# Appendix: Density ceiling of a memory array stacked with its periphery

## Conventions and premises

A die stores a fixed number $C$ of bits. It consists of an array of vertical memory strings with $N$ storage layers and of a periphery, meaning the circuits that decode, drive and read the array. Area means footprint in the plane of the wafer, and a die of area $A$ has the bit density $D=C/A$. One Gbit is $10^9$ bits. The results hold under the following premises, unless a problem replaces one of them.

1. Each string has one cell per layer, and each cell stores $b$ bits. A string takes a footprint $a$, which includes its share of slits and contacts and does not depend on $N$.
2. The periphery takes an area $P$ that depends neither on $N$ nor on where it is placed.
3. Array and periphery can be given any outline of the required area and may overlap fully when placed on different levels. The die contains nothing else, and the connections between the two take no additional area.
4. $N$ is a continuous positive variable, except where whole numbers are specified.

All numerical results belong to a model die. Its assumed parameters are $C=$ 10¹² bits, $b=$ 3, $a=$ 30000 nm² and $P=$ 50 mm².

## Problem 1. The area of the array

Find the array area as a function of $N$, and the layer count at which it equals the periphery area.

**Solution.** A string stores $bN$ bits, so the die needs $C/(bN)$ strings. They occupy

$$A_{\rm arr}=\frac{B}{N},\qquad B=\frac{Ca}{b}. \tag{1}$$

The constant $B$ is the area that the array would need with a single layer. Setting $A_{\rm arr}=P$ defines the crossover count $N_*$, which serves as the unit of the reduced layer count $x$:

$$N_*=\frac{B}{P},\qquad x=\frac{N}{N_*},\qquad A_{\rm arr}=\frac{P}{x}. \tag{2}$$

The array is the larger block for $x<1$, and the periphery is the larger block for $x>1$. The model die has $B=$ 10000 mm² and $N_*=$ 200.

## Problem 2. Periphery beside the array

Place the two blocks side by side. Find the limit of the density at large $N$ and the layer count needed to reach a fraction $f$ of that limit, with $0<f<1$.

**Solution.** The blocks do not overlap, so their areas add:

$$A_s=\frac{B}{N}+P=P\left(1+\frac1x\right),\qquad D_s=\frac{C}{P}\,\frac{x}{1+x}. \tag{3}$$

The factor $x/(1+x)$ has the positive derivative $1/(1+x)^2$ and tends to one. The density therefore rises towards the ceiling

$$D_{\max}=\frac{C}{P} \tag{4}$$

and stays below it at every finite $N$. Solving $x/(1+x)=f$ gives

$$N=\frac{f}{1-f}\,N_*. \tag{5}$$

At $N_*$ the density is half the ceiling. For the model die $D_{\max}=$ 20 Gbit/mm², and reaching the fraction $f=$ 0.9 of it takes 1800 layers.

## Problem 3. Periphery under or over the array

Place the two blocks on different levels of one die. Find the smallest die area and the corresponding density.

**Solution.** The die must contain the footprint of each block, so its area is at least the larger of $B/N$ and $P$. By premise 3 the smaller block can be drawn inside the outline of the larger, so this bound is attained:

$$A_u=\max\left(\frac{B}{N},\,P\right)=P\max\left(\frac1x,\,1\right). \tag{6}$$

The argument does not use the order of the levels, and it holds for a periphery under or over the array. The density is

$$D_u=\frac{C}{P}\,\min(x,1). \tag{7}$$

It grows in proportion to $N$ up to $N_*$ and is constant from there on. Beyond $N_*$, added layers shrink the array within a die whose size is set by the periphery, and a fraction $1-1/x$ of the array level is left empty.

Equations (3) and (7) have the same ceiling $C/P$. Stacking thus leaves the ceiling unchanged and allows it to be reached with a finite number of layers. The smallest whole number of layers that reaches it is $\lceil N_*\rceil$, the value of $N_*$ rounded up.

## Problem 4. The gain from stacking

Define the gain $G=D_u/D_s=A_s/A_u$ at equal capacity and equal layer count. Find its maximum and the range of $N$ in which it is at least $g$, with $1<g\le2$.

**Solution.** The sum of two numbers equals the larger plus the smaller. Applied to $B/N$ and $P$, this gives

$$G=1+\frac{\min(B/N,\,P)}{\max(B/N,\,P)}=1+\min\left(x,\frac1x\right). \tag{8}$$

The ratio of the smaller area to the larger cannot exceed one, and it equals one when the areas are equal. Hence

$$1<G\le2,\qquad G=2\ \text{ at }\ N=N_*=\frac{B}{P}. \tag{9}$$

Below $N_*$ the gain rises as $1+x$, because stacking removes the fixed area $P$ from a shrinking die. Above $N_*$ it falls as $1+1/x$, because $A_s$ keeps decreasing while $A_u$ is constant. If $N_*$ exceeds one and is not a whole number, the best whole layer count is one of its two neighbours, and the gain there is below two.

The condition $G\ge g$ requires both $x\ge g-1$ and $1/x\ge g-1$, that is

$$(g-1)N_*\le N\le\frac{N_*}{g-1}. \tag{10}$$

The model die gains a factor of at least $3/2$ between 100 and 400 layers.

## Problem 5. Incomplete overlap

For this problem, replace full overlap by the premise that a fraction $\varphi$ of the periphery, with $0\le\varphi<1$, must lie outside the stacked region. Find the ceiling and the largest gain.

**Solution.** The excluded part adds its area, and Eq. (6) applies to the rest:

$$A_\varphi=\varphi P+\max\left(\frac{B}{N},\,(1-\varphi)P\right). \tag{11}$$

The two arguments are equal at $x=1/(1-\varphi)$. Below this value the gain is

$$\frac{A_s}{A_\varphi}=\frac{1+x}{1+\varphi x},$$

whose derivative $(1-\varphi)/(1+\varphi x)^2$ is positive. Above it $A_\varphi=P$, and the gain $1+1/x$ decreases. The maximum is therefore

$$G_{\varphi,\max}=2-\varphi\quad\text{at}\quad N=\frac{N_*}{1-\varphi}. \tag{12}$$

The ceiling is still $C/P$, but more layers are needed to reach it. With an assumed $\varphi=$ 0.2, the model die has a largest gain of 1.80 at 250 layers. The remaining problems return to $\varphi=0$.

## Problem 6. The cheapest layer count

Assume that a die costs $K=(c_0+c_1N)A$, where $c_0>0$ is a fixed cost per area and $c_1>0$ is the cost per area of one layer. Take both constants, and the yield, to be the same for the two layouts and independent of $N$ and $A$. Minimise the cost of each layout.

**Solution.** With $\kappa=c_1N_*/c_0$, the cost per area is $c_0(1+\kappa x)$. Equation (6) gives

$$\frac{K_u}{c_0P}=\begin{cases}1/x+\kappa, & x\le1,\\ 1+\kappa x, & x\ge1.\end{cases} \tag{13}$$

The first branch falls and the second rises. The cheapest stacked die thus has $N=N_*$, whatever the value of $\kappa$, and costs

$$K_{u,\min}=c_0P(1+\kappa). \tag{14}$$

For the side-by-side layout, Eq. (3) gives

$$\frac{K_s}{c_0P}=1+\kappa+\frac1x+\kappa x.$$

The derivative $\kappa-1/x^2$ changes from negative to positive at $x=1/\sqrt\kappa$, where $K_{s,\min}=c_0P(1+\sqrt\kappa)^2$. The ratio of the two minima is

$$\frac{K_{s,\min}}{K_{u,\min}}=1+\frac{2\sqrt\kappa}{1+\kappa}\le2, \tag{15}$$

where the bound follows from $(1-\sqrt\kappa)^2\ge0$. The factor of two therefore also bounds the cost advantage when each layout has its own best layer count.

With an assumed $c_1/c_0=$ 0.01, the model has $\kappa=$ 2. Its cheapest side-by-side die has about 141 layers and costs 1.94 times as much as the cheapest stacked die.

## Problem 7. A smaller periphery

Let the stacked periphery have the area $rP$, with $0<r<1$, while $B$ is unchanged. Keep the definition $x=NP/B$. Find the new ceiling and the gains over both layouts with the original periphery.

**Solution.** Replacing $P$ by $rP$ in Eq. (6) gives

$$A_r=\max\left(\frac{B}{N},\,rP\right)=P\max\left(\frac1x,\,r\right). \tag{16}$$

The die stops shrinking at $N=N_*/r$, where it reaches the ceiling $C/(rP)$. The gain over the original stacked die is

$$H=\frac{A_u}{A_r}=\begin{cases}1, & x\le1,\\ x, & 1\le x\le1/r,\\ 1/r, & x\ge1/r.\end{cases} \tag{17}$$

For $N\le N_*$ the array sets the size of both dies, and the smaller periphery saves no area. The gain over the original side-by-side die is

$$G_r=\frac{A_s}{A_r}=GH=\begin{cases}1+x, & x\le1/r,\\ (1+1/x)/r, & x\ge1/r.\end{cases} \tag{18}$$

It rises on the first branch and falls on the second, so

$$G_{r,\max}=1+\frac1r\quad\text{at}\quad N=\frac{N_*}{r}. \tag{19}$$

This value exceeds two because it combines stacking with a reduction of the periphery. Against a side-by-side die whose periphery is also $rP$, the gain is Eq. (8) with $x$ replaced by $rx$, and the bound of two holds. The maximum (19) is less than the product $2/r$ of the separate maxima of $G$ and $H$: at $x=1/r$, where $H$ first reaches $1/r$, $G$ has already fallen to $1+r$.

## Problem 8. A bonded logic wafer with half the periphery area

The periphery of the model die is built on a separate logic wafer, which is bonded to the array wafer. Smaller transistors are assumed to halve the periphery area, so that $r=$ 0.5. The dies on the two wafers have the same outline, and the bond contacts lie within it.

(a) Find the ceiling, the layer count that reaches it and the gains over the original layouts.

(b) Let the second wafer and the bond add $\beta c_0$ to the cost per die area, with $\beta\ge0$ and unchanged yield. Find when the bonded die is cheaper than the cheapest stacked die with the original periphery.

**Solution.** (a) Equation (16) gives the bonded area

$$A_b=\max\left(\frac{B}{N},\,\frac{P}{2}\right). \tag{20}$$

It stops decreasing at $N=2B/P$, which is 400 layers. The die then measures 25 mm², and the ceiling has doubled to $2C/P=$ 40 Gbit/mm². Equations (3), (6) and (20) give the following areas and gains.

| $N$ | $A_s$ (mm²) | $A_u$ (mm²) | $A_b$ (mm²) | $A_s/A_u$ | $A_u/A_b$ | $A_s/A_b$ |
|---|---|---|---|---|---|---|
| 100 | 150.0 | 100.0 | 100.0 | 1.50 | 1.00 | 1.50 |
| 200 | 100.0 | 50.0 | 50.0 | 2.00 | 1.00 | 2.00 |
| 300 | 83.3 | 50.0 | 33.3 | 1.67 | 1.50 | 2.50 |
| 400 | 75.0 | 50.0 | 25.0 | 1.50 | 2.00 | 3.00 |
| 600 | 66.7 | 50.0 | 25.0 | 1.33 | 2.00 | 2.67 |

By Eq. (19), the gain over the original side-by-side die peaks at three, at $N=2N_*$. It is the product of a factor $3/2$ from stacking and a factor 2 from the smaller periphery.

How far can added layers raise the density of each layout? The plot shows $D$ against $N$ for the model die, with $B=$ 10000 mm² and the original $P=$ 50 mm² held fixed. The side-by-side die only approaches the ceiling of 20 Gbit/mm² that the stacked die reaches at 200 layers, while the bonded die, with half the periphery, continues along the same straight line to 40 Gbit/mm² at 400 layers.

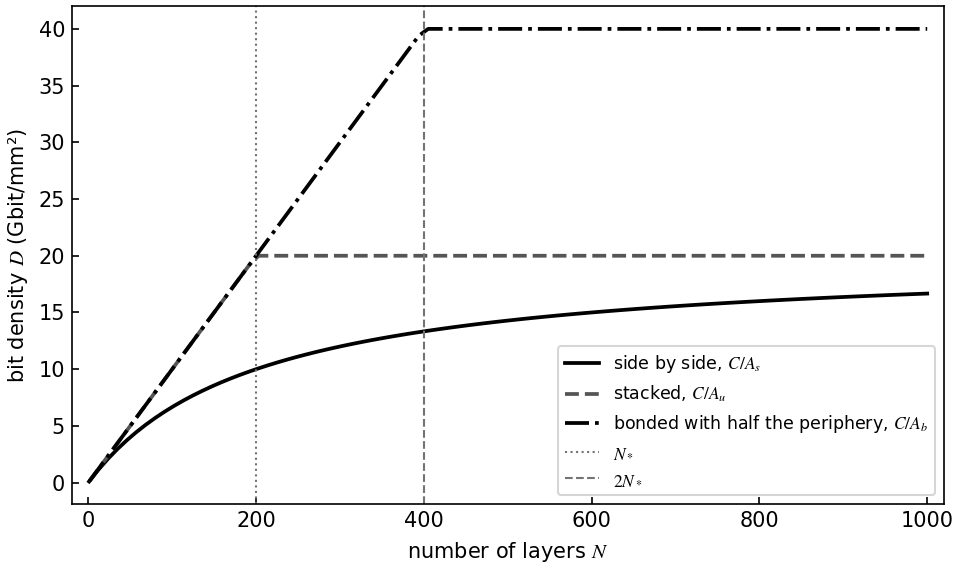

(b) The cost per area is now $c_0(1+\beta+\kappa x)$, so

$$\frac{K_b}{c_0P}=\begin{cases}(1+\beta)/x+\kappa, & x\le2,\\ (1+\beta+\kappa x)/2, & x\ge2.\end{cases} \tag{21}$$

The first branch falls and the second rises, which puts the minimum at $x=2$. Subtracting Eq. (14) leaves

$$K_{b,\min}-K_{u,\min}=\frac{c_0P}{2}\,(\beta-1). \tag{22}$$

The layer cost cancels because it equals $c_1B$ at both minima. At its best layer count the bonded die is thus the cheaper one when $\beta<1$, that is, when the added cost per area is below the original fixed cost $c_0$. Equating each branch of Eq. (21) to $1+\kappa$ then gives the range in which it is cheaper:

$$(1+\beta)N_*<N<\left(2+\frac{1-\beta}{\kappa}\right)N_*. \tag{23}$$

With an assumed $\beta=$ 0.4, this range runs from 280 to 460 layers. The cheapest bonded model die has 400 layers and costs 0.90 times as much as the cheapest die with the original periphery. It stores 40 Gbit/mm², and further layers raise its cost without reducing its area.